# Can the decay of $\langle P_1\rangle$ and $\langle P_2\rangle$ reveal the alloy potential?

**Question.** I have a model simulation of electrons in $\mathrm{In}_{x}\mathrm{Ga}_{1-x}\mathrm{As}$ with $x=0.53$. The band is isotropic and parabolic, no field acts, and all electrons have energy $E=50$ meV. Two elastic, spin-conserving mechanisms act: alloy disorder, modelled as a contact potential, and a smooth disorder potential that deflects electrons by very small angles. At the start every electron moves along $z$. After $t=2$ ps I record averages over the angle $\vartheta$ between velocity and $z$:

| $l$ | $M_l=\langle P_l(\cos\vartheta)\rangle$ |
|---|---|
| 1 | 0.434 |
| 2 | 0.237 |
| 3 | 0.097 |

The values are made for this exercise and rounded as data are. Each comes from a separate run, with independent standard error $\sigma=0.002$, rounding included. I assume an effective mass of 0.04 $m_e$ and a volume per cation $\Omega=0.05$ nm³. How strong are the two mechanisms, what is the alloy potential $|U|$, and how certain is it?

---

**Answer.** Use $l=1$ and $l=2$ to separate the mechanisms, and keep $l=3$ as a check.

### 1. Each harmonic has its own rate

Let the transition rate from $\mathbf k$ to $\mathbf k'$ be $w(E,\theta)\,\delta(E-E')/V$, where $\theta$ is the angle between them and $V$ the crystal volume. With $N(E)$ the density of states per spin and volume,

$$\frac{\partial f(\hat k)}{\partial t}=-N\int\frac{d\Omega_{k'}}{4\pi}\,w(E,\theta)\,[f(\hat k)-f(\hat k')].$$

Since $w$ depends on direction through $\theta$ alone, the Funk–Hecke theorem gives

$$\int\frac{d\Omega_{k'}}{4\pi}\,w\,Y_{lm}(\hat k')=Y_{lm}(\hat k)\int\frac{d\Omega}{4\pi}\,w\,P_l(\cos\theta).$$

Each $Y_{lm}$ is therefore an eigenfunction, with decay rate

$$\gamma_l=\frac1{\tau_l}=N\int\frac{d\Omega}{4\pi}\,w\,(1-P_l(\cos\theta)).$$

All electrons start along $z$, so $M_l(0)=1$ and $M_l(t)=e^{-\gamma_l t}$.

### 2. What the two mechanisms contribute

A contact potential makes $w=w_a$ independent of angle. The average of $P_l$ over the sphere vanishes for $l\ge1$, so alloy scattering adds the same $\Gamma_a=Nw_a$ to every $\gamma_l$ with $l\ge1$.

For small angles, $1-P_l(\cos\theta)\to l(l+1)\theta^2/4$. Let $\Gamma_s$ be the smooth potential's contribution to $\gamma_1$. In the small-angle limit at fixed $\Gamma_s$, its contribution to $\gamma_l$ is $l(l+1)\Gamma_s/2$. Hence

$$\gamma_l=\Gamma_a+\frac{l(l+1)}2\,\Gamma_s .$$

### 3. Invert the data

From $\gamma_l=-\ln M_l/t$,

$$\gamma_1=0.417\ \mathrm{ps^{-1}},\qquad \gamma_2=0.720\ \mathrm{ps^{-1}}.$$

Solving $\gamma_1=\Gamma_a+\Gamma_s$ and $\gamma_2=\Gamma_a+3\Gamma_s$ gives

$$\Gamma_a=\frac{3\gamma_1-\gamma_2}2=0.266\ \mathrm{ps^{-1}},\qquad
\Gamma_s=\frac{\gamma_2-\gamma_1}2=0.151\ \mathrm{ps^{-1}}.$$

### 4. From rate to alloy potential

Let $U$ be the difference between the cell-averaged potentials of an In cell and a Ga cell. With random, uncorrelated occupation, the variance per cell is $x(1-x)U^2$. Each of the $V/\Omega$ cells has a matrix element $\Omega/V$ times its potential deviation, so the mean squared matrix element is $x(1-x)\Omega U^2/V$. Fermi's golden rule then gives

$$\Gamma_a=\frac{2\pi}{\hbar}\,x(1-x)\,\Omega\,U^2N(E),\qquad
N(E)=\frac{m^{3/2}\sqrt{2E}}{2\pi^2\hbar^3},$$

where $m$ is the effective mass. Solving for the potential,

$$|U|=\sqrt{\frac{\hbar\,\Gamma_a}{2\pi x(1-x)\Omega N}}=0.606\ \mathrm{eV}.$$

The sign of $U$ cannot be found, because the rate contains $U^2$. Assigning all of $\gamma_1$ to alloy disorder would have given 0.759 eV.

### 5. Carry the errors through

To first order, $\delta\gamma_l=-\delta M_l/(M_lt)$, so $\sigma_l=\sigma/(M_lt)$ is the standard error of $\gamma_l$. The runs are independent, hence

$$\sigma(\Gamma_a)=\tfrac12\sqrt{9\sigma_1^2+\sigma_2^2},\qquad
\sigma(\Gamma_s)=\tfrac12\sqrt{\sigma_1^2+\sigma_2^2},$$

$$\mathrm{cov}(\Gamma_a,\Gamma_s)=-\tfrac14(3\sigma_1^2+\sigma_2^2).$$

The covariance is negative: an error that raises one strength tends to lower the other. The square root in $|U|$ halves the relative error:

$$\frac{\sigma(U)}{|U|}=\frac{\sigma(\Gamma_a)}{2\Gamma_a}.$$

| Parameter | Value | Standard error |
|---|---|---|
| $\Gamma_a$ (ps⁻¹) | 0.2661 | 0.0040 |
| $\Gamma_s$ (ps⁻¹) | 0.1512 | 0.0024 |
| $\lvert U\rvert$ (eV) | 0.6061 | 0.0046 |

These errors hold at fixed $m$ and $\Omega$. Since $|U|\propto m^{-3/4}\Omega^{-1/2}$, small relative changes in those assumed inputs shift it by

$$\frac{\delta|U|}{|U|}=-\frac34\frac{\delta m}{m}-\frac12\frac{\delta\Omega}{\Omega}.$$

### 6. Test with the unused value

The model requires $\gamma_3=\Gamma_a+6\Gamma_s=(5\gamma_2-3\gamma_1)/2$, or

$$M_3=M_2^{5/2}M_1^{-3/2}=0.0956.$$

Its propagated standard error is

$$\sigma(M_3^{\rm pred})=M_3\,\sigma\sqrt{\left(\frac{5}{2M_2}\right)^2+\left(\frac{3}{2M_1}\right)^2}=0.0021.$$

Adding the error of the recorded $M_3$ in quadrature gives 0.0029 for the difference. The recorded 0.097 differs from the prediction by less than that, so the third harmonic is consistent with the two inferred strengths.

The plot below shows the decay rates obtained from the three recorded averages at $E=50$ meV and $t=2$ ps against $l(l+1)/2$, with the model line fixed by $l=1$ and $l=2$. Its extrapolation to zero on the horizontal axis gives the alloy part $\Gamma_a$, and its slope is $\Gamma_s$. The unused point for $l=3$ lies close to the line.

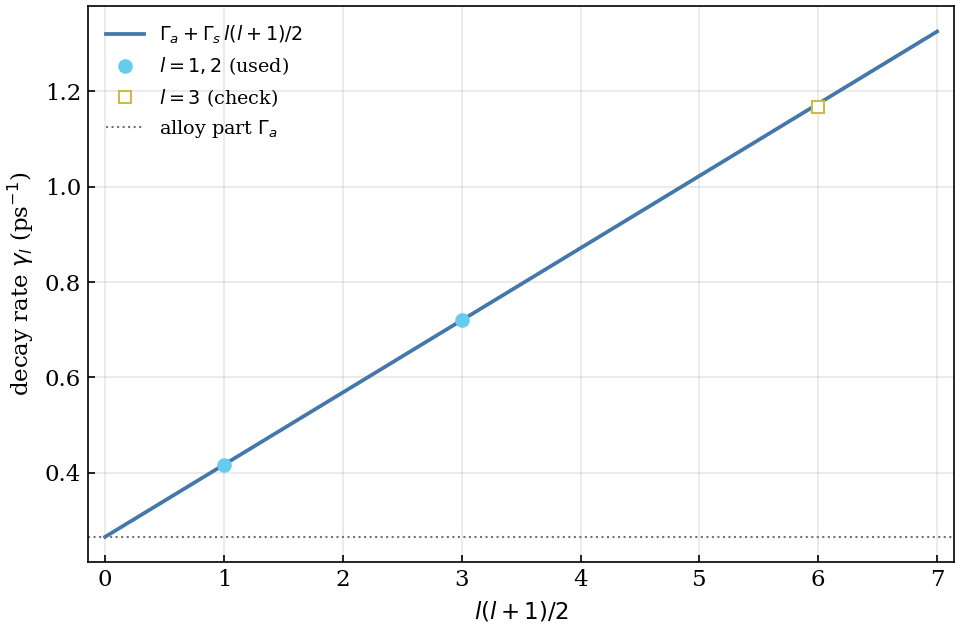

